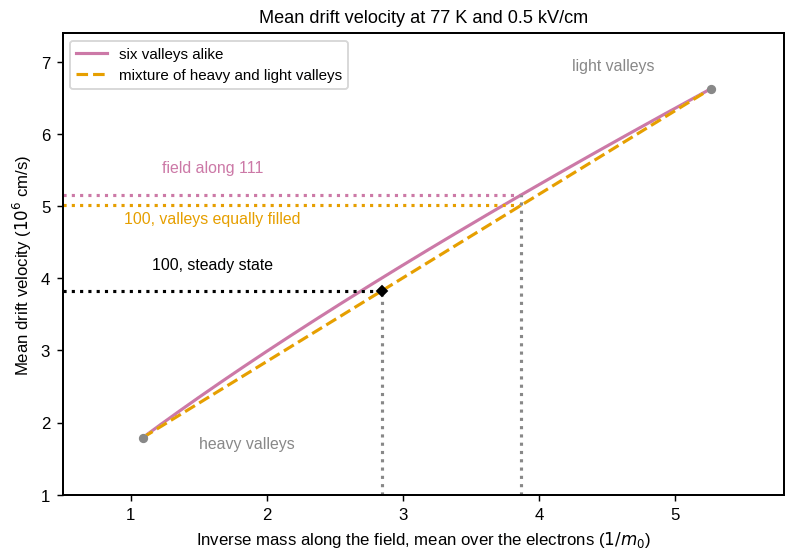

**1. Why do "field along 111" and "100, valleys equally filled" share one vertical line?**

Lightly doped silicon has six conduction valleys, each with a large mass along its axis and a small one across it. A 111 field meets the same intermediate inverse mass in all six. A 100 field finds two heavy valleys and four light ones, whose average inverse mass is the same. The right-hand vertical therefore compares six identical valleys with a mixture having the same mean.

**2. What fraction of the electrons is heavy at the black diamond?**

Mixing averages inverse mass and velocity with the same weights, so every mixture lies on the straight dashed line. Its position gives the composition, as on a lever: the heavy share is the horizontal distance from the diamond to the light end, divided by the full length,

$$s\approx\frac{5.25-2.85}{5.25-1.1}\approx0.58.$$

Equal filling would give one third.

**3. Which costs more velocity along 100: unequal heating or the transfer of electrons?**

Go down in two steps. At the right-hand vertical, drop from the pink curve to the dashed line: the populations stay fixed, and you pay only for the curve's bend, which comes from unequal heating. Then slide along the dashed line to the diamond: the valley velocities stay practically fixed, and only the populations change. Compare the two drops on the velocity axis. The second is roughly eight times the first, so transfer accounts for nearly nine tenths of the difference.

These velocities come from a Boltzmann calculation with parabolic valleys and phonon scattering alone; the pink curve is a smooth interpolation through three of them. Other plausible phonon parameters change the 111-to-100 velocity ratio by one or two tenths, but leave this division nearly the same.

**4. The first drop is small. Does that mean the field barely heats the electrons?**

No. The calculated weak-field mobility is 21,200 cm²/Vs. If it still held at 500 V/cm, the 111 velocity would be $10.6\times10^6$ cm/s, well above the top of the frame. Find the actual value on the pink dotted line: heating has removed about half. A slowdown by a common factor lowers curve and chord together; the gap between them records only curvature.

Heating also acts indirectly. Light valleys become hotter, so more of their electrons can emit the energetic phonons that carry them to valleys on another axis. This drives the slide to the diamond.

**5. Where would the 100 point lie if the valleys were already hot but had not yet exchanged electrons?**

On the dashed line, at the right-hand vertical. With the calculated exit rates held fixed, it would approach the diamond with a time constant of about 20 ps, during which an electron drifts somewhat less than 1 µm. In a much shorter sample, the long slide would hardly begin, and most of the directional difference should be missing.